# Reading the vector share from second-harmonic scattering

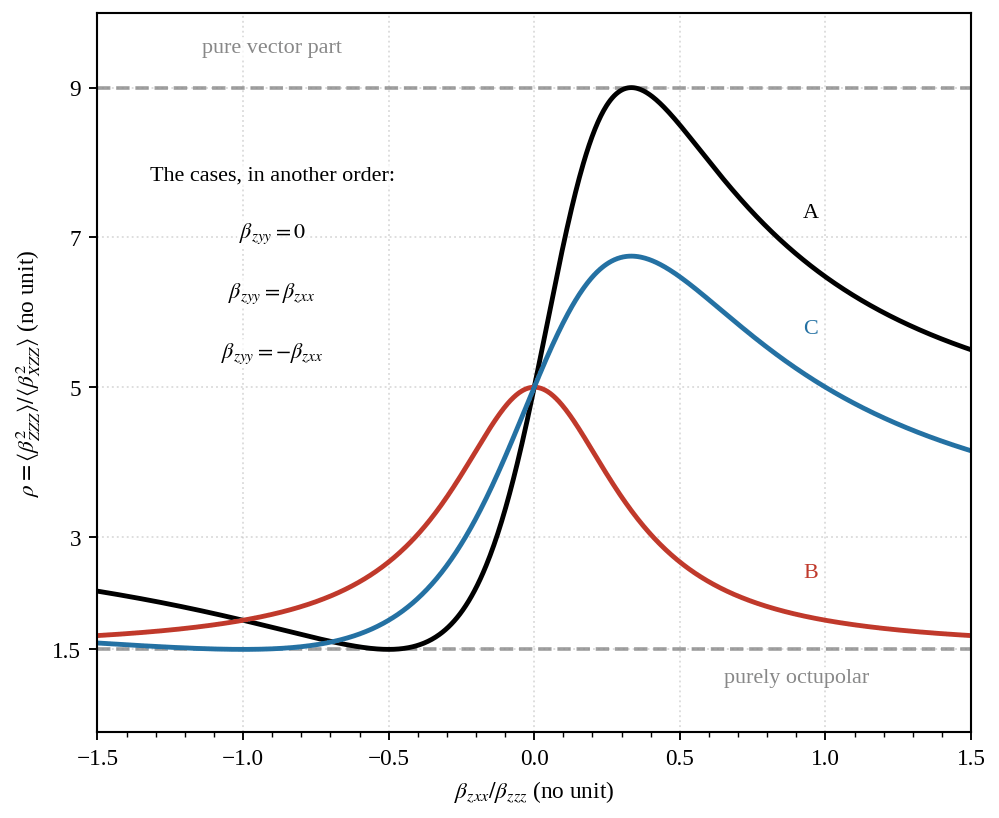

**The two dashed lines.** Independent, randomly oriented molecules scatter light polarised along $Z$; $\rho$ compares the second-harmonic signals polarised along $Z$ and $X$. These model tensors are real and fully symmetric (static limit), with only $\beta_{zzz}$, $\beta_{zxx}$, $\beta_{zyy}$ and their permutations. Let $u=\beta_{zxx}/\beta_{zzz}$ and $w=\beta_{zyy}/\beta_{zzz}$. Orientational averaging leaves one controlling quantity, the vector part's share $f$ of the tensor's squared norm:

$$f=\frac{3}{5}\,\frac{(1+u+w)^2}{1+3u^2+3w^2},\qquad \rho=\frac{18+45f}{12-5f}.$$

The lines are $f=0$ and $f=1$.

**Where A and C touch the lower line.** The vector part vanishes, so $u+w=-1$. Read $u$ at each contact; $w$ must supply the rest. This assigns two of the listed cases. B keeps $u+w=0$ throughout, so it never touches.

**The top of C.** Read its height and invert the law:

$$f=\frac{12\rho-18}{45+5\rho}.$$

You should find a vector share of about four fifths. A, at the same $u$, reaches the upper line: its additional component completes the pure vector pattern, $u=w=1/3$.

**The crossing of A and B on the left.** At $u=-1$, the sum $1+u+w$ is $-1$ for A and $+1$ for B, while both have $1+3u^2+3w^2=7$. The vector part points in opposite directions relative to $\beta_{zzz}$, yet $\rho$ is identical. Squaring has removed the sign.

**A new curve, at $u=0.2$.** Take $w=2u$. Before reading on, decide whether its point here lies above or below A.

The law gives $f=\tfrac35(1.6^2/1.6)=0.96$, hence $\rho=61.2/7.2=8.5$: slightly above A. Follow the new curve left and it meets the lower line where $1+3u=0$, at $u=-1/3$.